Dear colleague,

The long-wavelength fluctuations of a binary fluid are fixed by three thermodynamic quantities: the curvature of the Gibbs energy with composition, the compressibility, and the difference of the partial molecular volumes. They are also fixed by three integrals over the pair correlations. I derive both statements for you twice, first by counting molecules in an open volume and then from the response of a closed vessel to a weak periodic force. After that I set out what each route assumes and apply the result to an N₂–O₂ process gas.

Conventions and the result

Take one homogeneous, isotropic phase of two non-reacting species in equilibrium at temperature T and pressure P. Boltzmann's constant is k, and β = 1/kT. The molecules are rigid and obey classical statistics, and the position of a molecule is that of its centre of mass. A volume V holds on average N₁ and N₂ molecules, with N = N₁ + N₂, ρᵢ = Nᵢ/V, ρ = N/V and xᵢ = Nᵢ/N. The composition variable is x = x₁, with 0 < x < 1. The indices i and j run over the two species, and Iᵢⱼ is the unit matrix.

Write the Gibbs energy as G = N g(T, P, x), and let a prime mean ∂/∂x at fixed T and P. Since ∂x/∂N₁ = x₂/N and ∂x/∂N₂ = −x₁/N, the chemical potentials are

μ₁ = g + x₂g′,  μ₂ = g − x₁g′.  (1)

The partial molecular volumes are vᵢ = ∂μᵢ/∂P at fixed T and x, and the volume per molecule is 1/ρ = ∂g/∂P. Define the dilatation factor δ = ρ(v₁ − v₂). Differentiating (1) with respect to P gives

x₁v₁ + x₂v₂ = 1/ρ,  (1/ρ)′ = ∂g′/∂P = v₁ − v₂ = δ/ρ.  (2)

The isothermal compressibility is κ = (∂ρ/∂P)/ρ at fixed T and x. I take κ and g″ to be finite and positive.

Let nᵢ be the instantaneous number of molecules of species i in an open volume, and ΔNᵢ = nᵢ − Nᵢ. Introduce the two vectors e = (1, 1) and w = (x₂, −x₁). The fluctuation of the total number and the linearised fluctuation of composition are the projections of (ΔN₁, ΔN₂) on them:

ΔN = ΔN₁ + ΔN₂,  NΔx = x₂ΔN₁ − x₁ΔN₂.

With ⟨ ⟩ for the equilibrium average, the number and concentration structure factors at zero wave number are the large-volume limits

S_NN(0) = ⟨ΔN²⟩/N,  S_Nc(0) = ⟨ΔN Δx⟩,  S_cc(0) = N⟨Δx²⟩.  (3)

Finally, write the density of pairs of distinct molecules of species i and j at separation r, whatever their orientations, as ρᵢρⱼ[1 + hᵢⱼ(r)]. I take hᵢⱼ of the infinite fluid to be absolutely integrable. The Kirkwood–Buff integrals, distinguished from the Gibbs energy by their indices, are

Gᵢⱼ = ∫ hᵢⱼ(r) d³r.  (4)

The first set of relations to be proved is that of Bhatia and Thornton:

S_cc(0) = NkT/(∂²G/∂x²) = kT/g″,  (5a)
S_Nc(0) = −δ S_cc(0),  (5b)
S_NN(0) = ρkTκ + δ² S_cc(0),  (5c)

where the derivative of G is taken at fixed T, P and N. The second is that of Kirkwood and Buff:

S_cc(0) = x₁x₂[1 + ρx₁x₂(G₁₁ + G₂₂ − 2G₁₂)],  (6a)
S_Nc(0) = ρx₁x₂[x₁(G₁₁ − G₁₂) − x₂(G₂₂ − G₁₂)],  (6b)
S_NN(0) = 1 + ρ(x₁²G₁₁ + 2x₁x₂G₁₂ + x₂²G₂₂).  (6c)

The third statement concerns a gas with the virial expansion

βP = ρ + Σᵢⱼ Bᵢⱼρᵢρⱼ + O(ρ³),  (7)

whose symmetric coefficients Bᵢⱼ(T) are volumes per molecule. As ρ → 0 at fixed T and x,

Gᵢⱼ → −2Bᵢⱼ.  (8)

First route: counting molecules in an open volume

Let the volume V be a cube that exchanges energy and molecules with the surrounding fluid. With Z the canonical partition function, its grand partition function is

Ξ = Σ Z(n₁, n₂, V, T) exp[β(μ₁n₁ + μ₂n₂)],

summed over n₁ and n₂. One derivative of ln Ξ with respect to βμᵢ gives Nᵢ, and a second gives the covariance. The matrix Mᵢⱼ = ⟨ΔNᵢΔNⱼ⟩/N is therefore

Mᵢⱼ = (kT/N) ∂Nᵢ/∂μⱼ,  (9)

at fixed T, V and the other chemical potential. By (3), the three structure factors are S_NN(0) = eᵀMe, S_Nc(0) = eᵀMw and S_cc(0) = wᵀMw.

Equation (9) says that M = kT A⁻¹, where Aᵢⱼ = N ∂μᵢ/∂Nⱼ at fixed T, V and the other number. To find A, regard μᵢ as a function of x and P. From (1), ∂μ₁/∂x = x₂g″ and ∂μ₂/∂x = −x₁g″, that is, ∂μᵢ/∂x = wᵢg″. We also have ∂x/∂Nⱼ = wⱼ/N. At fixed temperature the volume obeys

dV = v₁dN₁ + v₂dN₂ − Vκ dP,

so adding molecules at fixed V changes the pressure at the rate ∂P/∂Nⱼ = vⱼ/(Vκ). The chain rule then gives

Aᵢⱼ = g″wᵢwⱼ + uᵢuⱼ/(ρκ),  with uᵢ = ρvᵢ.  (10)

By (2), u₁ = 1 + x₂δ and u₂ = 1 − x₁δ, which is u = e + δw.

Let L be the matrix whose first row is w and whose second row is u. Its determinant is x₂u₂ + x₁u₁ = 1, so it has an inverse. Equation (10) reads A = LᵀDL, with D diagonal and with entries g″ and 1/(ρκ). Hence

L M Lᵀ = kT D⁻¹.

The left side is the covariance matrix, divided by N, of the two variables NΔx and Y = u₁ΔN₁ + u₂ΔN₂. Its entries are

N⟨Δx²⟩ = kT/g″,  ⟨Y Δx⟩ = 0,  ⟨Y²⟩/N = ρkTκ.  (11)

The first of these is (5a). Because u = e + δw, the total number fluctuates as

ΔN = Y − δ·NΔx.

Multiply this by Δx and average: the term in Y drops out and (5b) remains. Square it and average: the cross term drops out and (5c) remains. The number fluctuation thus has two uncorrelated parts, a compression at fixed composition and a change of composition that alters the number of molecules fitting into V.

For (6), count the ordered pairs of distinct molecules in the cube. There are nᵢnⱼ − Iᵢⱼnᵢ of them, and their mean number is the double integral of the pair density over the cube. Subtracting NᵢNⱼ leaves

⟨ΔNᵢΔNⱼ⟩ = IᵢⱼNᵢ + ρᵢρⱼV ∫ hᵢⱼ(r) ω(r) d³r,  (12)

where ω(r) is the fraction of the cube that still lies inside it after a displacement by the vector r. This fraction lies between 0 and 1 and tends to 1 at each r as the cube grows. By dominated convergence the integral tends to Gᵢⱼ, so

Mᵢⱼ = xᵢIᵢⱼ + ρxᵢxⱼGᵢⱼ.  (13)

Now project. In wᵀMw the first term gives x₂²x₁ + x₁²x₂ = x₁x₂, and the second gives ρx₁²x₂²(G₁₁ + G₂₂ − 2G₁₂); this is (6a). In eᵀMw the first term gives x₁x₂ − x₂x₁ = 0, and the second gives ρx₁x₂[x₁G₁₁ + (x₂ − x₁)G₁₂ − x₂G₂₂]; this is (6b). In eᵀMe the first term gives 1 and the second gives the rest of (6c).

For the dilute gas, use activities zᵢ proportional to exp(βμᵢ), normalised so that the one-molecule terms of Ξ are zᵢV. Let Uᵢⱼ be the interaction energy of an isolated pair, and let Jᵢⱼ be the integral of exp(−βUᵢⱼ) − 1 over the separation, averaged over orientations. For large V the terms with up to two molecules are

Ξ = 1 + V Σᵢ zᵢ + ½ Σᵢⱼ zᵢzⱼ(V² + VJᵢⱼ) + …

The V² terms cancel in the logarithm, leaving

βP = (ln Ξ)/V = Σᵢ zᵢ + ½ Σᵢⱼ Jᵢⱼzᵢzⱼ + O(z³).

The densities are ρᵢ = zᵢ ∂(βP)/∂zᵢ = zᵢ + zᵢ Σⱼ Jᵢⱼzⱼ + O(z³). Eliminating the activities gives βP = ρ − ½ Σᵢⱼ Jᵢⱼρᵢρⱼ + O(ρ³), so Jᵢⱼ = −2Bᵢⱼ by (7). One more derivative gives, by (9),

ρMᵢⱼ = zⱼ ∂ρᵢ/∂zⱼ = ρᵢIᵢⱼ + Jᵢⱼρᵢρⱼ + O(ρ³).

Comparison with (13) shows that Gᵢⱼ → Jᵢⱼ = −2Bᵢⱼ, which is (8).

Second route: the static response of a closed vessel

Now fix N₁ and N₂ in a box of volume V with periodic boundaries, in contact with a heat bath. Choose a nonzero wave vector q allowed by the box, and define cᵢ as the sum of cos(q·r) over the positions r of all molecules of species i. Translation invariance gives ⟨cᵢ⟩ = 0. Define the partial structure factors by

Sᵢⱼ(q) = 2⟨cᵢcⱼ⟩/N.

For molecules at r and s, the product 2 cos(q·r) cos(q·s) equals cos[q·(r − s)] + cos[q·(r + s)]. The second term averages to zero, again by translation invariance. In the first, each molecule paired with itself contributes 1, and distinct molecules contribute through the pair density. The constant part of that density integrates to zero against the cosine, so

Sᵢⱼ(q) = xᵢIᵢⱼ + ρxᵢxⱼ ∫ hᵢⱼ(r) cos(q·r) d³r.  (14)

Define S_NN(q) = eᵀS(q)e, S_Nc(q) = eᵀS(q)w and S_cc(q) = wᵀS(q)w. On this route the argument 0 means that the box is first made infinite at fixed q, and that q then tends to zero. By dominated convergence the integral in (14) becomes Gᵢⱼ.

The vector with components xᵢeᵢ is (x₁, x₂), and the one with components xᵢwᵢ is x₁x₂(1, −1). The second term of (14) therefore contributes ρ times the matrix Gᵢⱼ taken between these vectors. The first term contributes 1 to S_NN, 0 to S_Nc and x₁x₂ to S_cc. The sums are (6c), (6b) and (6a).

To connect these limits with thermodynamics, apply a weak potential φᵢ cos(q·r) to each molecule of species i. The energy gains the term W = φ₁c₁ + φ₂c₂, and the Boltzmann weight gains the factor exp(−βW). To first order in the φᵢ, the mean of cᵢ in the field is

⟨cᵢ exp(−βW)⟩/⟨exp(−βW)⟩ = −β⟨cᵢW⟩ = −(βN/2) Σⱼ Sᵢⱼ(q)φⱼ.

The unperturbed fluid is homogeneous and isotropic, so the first-order change of a local scalar quantity X has the same cosine form as the potential. Write it as dX cos(q·r). The mean of cᵢ is then dρᵢ times the integral of cos²(q·r) over the box, or V dρᵢ/2. Hence

dρᵢ = −βρ Σⱼ Sᵢⱼ(q)φⱼ.  (15)

Split the potential into a part a that acts alike on both species and a part b that distinguishes them:

φ₁ = a + x₂b,  φ₂ = a − x₁b.

Thus φ = ae + bw, with x₁φ₁ + x₂φ₂ = a and φ₁ − φ₂ = b. Since dρ = dρ₁ + dρ₂ and ρ dx = x₂dρ₁ − x₁dρ₂, equation (15) becomes

dρ/ρ = −β[a S_NN(q) + b S_Nc(q)],
dx = −β[a S_Nc(q) + b S_cc(q)].  (16)

Next I calculate the same two amplitudes macroscopically. The premise is that, as q → 0, the Helmholtz energy of the modulated fluid is the volume integral of ψ(ρ₁, ρ₂), the Helmholtz energy density of the uniform fluid, evaluated at the local densities. Add the energy in the applied potential and minimise at fixed N₁ and N₂. Because ∂ψ/∂ρᵢ = μᵢ, the condition is that μᵢ(r) + φᵢ cos(q·r) be uniform. Its cosine component is

dμᵢ = −φᵢ.  (17)

The Gibbs–Duhem relation at fixed T turns this into a pressure modulation:

dP = ρ(x₁dμ₁ + x₂dμ₂) = −ρa.

By (1), μ₁ − μ₂ = g′. With (2) and (17), its change is

−b = g″dx + (δ/ρ)dP = g″dx − δa,

and so

dx = (δa − b)/g″.  (18)

The density follows from its dependence on pressure and composition. By (2) and the definition of κ, dρ/ρ = κ dP − δ dx, which gives

dρ/ρ = −ρκa − δ(δa − b)/g″.  (19)

The amplitudes a and b are independent, so their coefficients in (18) and (19) must match those in (16) at q → 0. The coefficient of b in dx gives S_cc(0) = kT/g″. The coefficient of a in dx gives S_Nc(0) = −δkT/g″, and the coefficient of b in dρ/ρ gives the same value. The coefficient of a in dρ/ρ gives S_NN(0) = ρkTκ + δ²kT/g″. These are the three relations (5).

For the dilute gas, start from the equation of state (7). Integrate P = ρ² ∂(ψ/ρ)/∂ρ at fixed T and x, with the ideal gas mixture as the low-density limit:

βψ = Σᵢ ρᵢ[ln(ρᵢ/ρᵢ°) − 1] + Σᵢⱼ Bᵢⱼρᵢρⱼ + O(ρ³),

where the ρᵢ° are functions of temperature. Then βμᵢ = ln(ρᵢ/ρᵢ°) + 2 Σⱼ Bᵢⱼρⱼ + O(ρ²), and to this order (17) reads

dρᵢ/ρᵢ + 2 Σⱼ Bᵢⱼ dρⱼ = −βφᵢ.

The leading solution is dρᵢ = −βρᵢφᵢ. Inserting it in the sum gives, through second order in the density,

dρᵢ = −β Σⱼ (ρᵢIᵢⱼ − 2ρᵢρⱼBᵢⱼ)φⱼ.

By (14) and (15), the bracket is ρᵢIᵢⱼ + ρᵢρⱼGᵢⱼ. This proves (8) again, with no use of the pair energy.

What each route assumes

Both routes rest on the premises stated at the start: one equilibrium phase of classical, non-reacting molecules, finite positive κ and g″, and absolutely integrable pair correlations. They share the definitions and the thermodynamic identities (1) and (2), and neither uses a result of the other. Neither takes the forces to be pairwise additive in deriving (5) and (6). Neither takes the fluctuations to be Gaussian, since the second moments come from derivatives of a statistical weight.

The first route assumes that the counted volume is open to both species, and that its surroundings fix T, μ₁ and μ₂. It assumes a volume large enough for ln Ξ to be proportional to V and for the mean numbers to obey bulk thermodynamics; that is how (9) was joined to (10). It needs no applied field and no description of a nonuniform fluid. For (8) it assumes that the Jᵢⱼ are finite and that the pressure can be expanded in the activities.

The second route needs no reservoir of molecules. It assumes a response taken to first order in the potential, and it uses classical statistics to split off the factor exp(−βW). It assumes that the Helmholtz energy becomes local as q → 0, and that at fixed nonzero q the integral in (14) tends to that of the infinite fluid as the box grows. For (8) it assumes the virial expansion (7). Because the limit of (14) equals (13), the structure factors of the two routes are the same quantities.

The order of limits on the second route matters. In the closed box the number of distinct pairs is fixed at NᵢNⱼ − IᵢⱼNᵢ, so the integral of hᵢⱼ over the whole box is −Iᵢⱼ/ρᵢ. Putting that in place of Gᵢⱼ makes all three expressions (6) vanish, whatever the size of the box. To obtain (5), you must therefore count in an open part of a much larger vessel, or extrapolate to q = 0 from nonzero wave vectors.

What you can extract

Solving (5) for the thermodynamic quantities gives

g″ = kT/S_cc(0),  δ = −S_Nc(0)/S_cc(0),  ρkTκ = S_NN(0) − S_Nc(0)²/S_cc(0).

Suppose that you observe single scattering from molecules acting as points with real amplitudes f₁ and f₂, so that the intensity per molecule is Σᵢⱼ fᵢfⱼSᵢⱼ(q). With the mean amplitude f = x₁f₁ + x₂f₂, the vector (f₁, f₂) equals fe + (f₁ − f₂)w. By (5), the intensity per molecule at q → 0 is

f²ρkTκ + (f₁ − f₂ − fδ)² S_cc(0).  (20)

The contrast with which you see composition fluctuations is thus f₁ − f₂ − fδ, which includes the change of density that accompanies a change of composition.

An N₂–O₂ process gas

An ideal mixture is defined by

g = x₁g₁(T, P) + x₂g₂(T, P) + kT(x₁ ln x₁ + x₂ ln x₂),

where g₁ and g₂ belong to the pure fluids. Then g″ = kT/(x₁x₂), so S_cc(0) = x₁x₂, and (6a) requires G₁₁ + G₂₂ = 2G₁₂. If the components are also ideal gases, v₁ = v₂ = kT/P and κ = 1/P. In that case δ = 0, S_Nc(0) = 0 and S_NN(0) = 1, and (20) reduces to x₁f₁² + x₂f₂².

Let species 1 be O₂ and species 2 be N₂, with x = 0.21 at 300 K and 100 kPa, and model the gas as a mixture of ideal gases. Then ρ = P/kT = 2.41 × 10¹⁹ cm⁻³ and S_cc(0) = 0.166. A cube of side 500 nm holds on average 3.02 × 10⁶ molecules. The root-mean-square fluctuation of its oxygen fraction is √(x₁x₂/N) = 2.34 × 10⁻⁴, and that of its total number, relative to the mean, is 1/√N = 5.76 × 10⁻⁴.

To include interactions at first order in the density, put B(x) = x₁²B₁₁ + 2x₁x₂B₁₂ + x₂²B₂₂. Its derivatives are

B′ = 2[x₁(B₁₁ − B₁₂) − x₂(B₂₂ − B₁₂)],  B″ = 2(B₁₁ + B₂₂ − 2B₁₂).

Inserting (8) in (6) gives, to this order,

S_NN(0) = 1 − 2ρB,  S_Nc(0) = −ρx₁x₂B′,  S_cc(0) = x₁x₂(1 − ρx₁x₂B″),  (21)

and δ = ρB′. Using ρ = P/kT in these corrections changes them at second order, so I keep the density found above.

For a model gas I assume the round values B₁₁ = −20 cm³/mol and B₂₂ = −10 cm³/mol, to be divided by Avogadro's constant before use. The numbers that follow belong to this model and are not data for nitrogen and oxygen. Assume first that B₁₂ is the mean of the two, −15 cm³/mol. Then (8) gives G₁₁ = 0.0664 nm³, G₂₂ = 0.0332 nm³ and G₁₂ = 0.0498 nm³. Here B″ = 0, so S_cc(0) keeps its ideal value, while

S_NN(0) − 1 = 9.70 × 10⁻⁴,  δ = −4.01 × 10⁻⁴,  S_Nc(0) = 6.65 × 10⁻⁵.

The mixture is ideal at this order although its components are not ideal gases. Species 1 has the smaller partial volume, so a region enriched in it is on average denser, and S_Nc(0) is positive.

Now assume instead B₁₂ = −5 cm³/mol, which lies above the mean. Then B″ is negative, and S_cc(0) exceeds x₁x₂ by the fraction −ρx₁x₂B″ = 2.66 × 10⁻⁴. By (21), a measurement of this fractional excess in a dilute gas of known density and composition gives you the combination 2B₁₂ − B₁₁ − B₂₂.

Equation (21) gives the corrections to the mixture of ideal gases at every composition, and the figure shows all three for the model with B₁₂ = −5 cm³/mol at 300 K and 100 kPa. The fractional excess of S_cc(0) is largest at x = 1/2 and vanishes for the pure gases, where S_NN(0) − 1 tends to −2ρB₂₂ on the left and −2ρB₁₁ on the right. S_Nc(0) changes sign at x = 0.25, just above the composition of the process gas; there B′ = 0, so the two partial volumes are equal and S_NN(0) has its minimum.

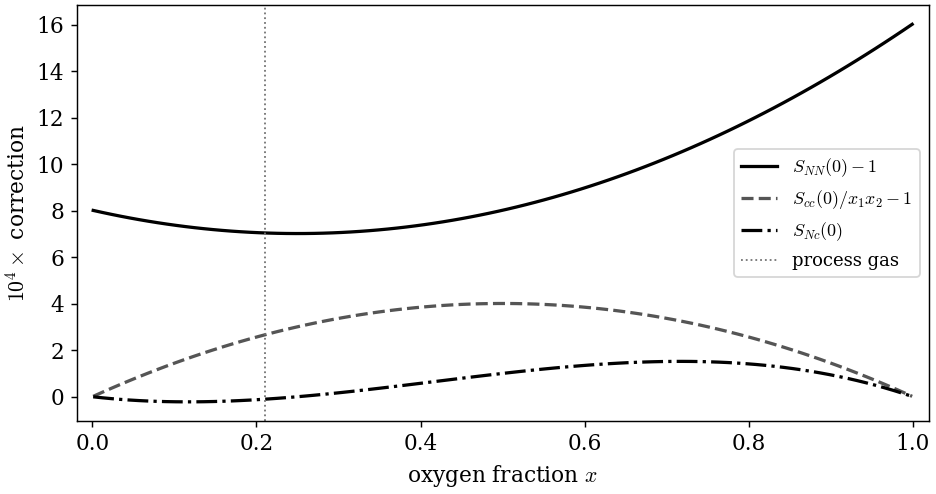

With best regards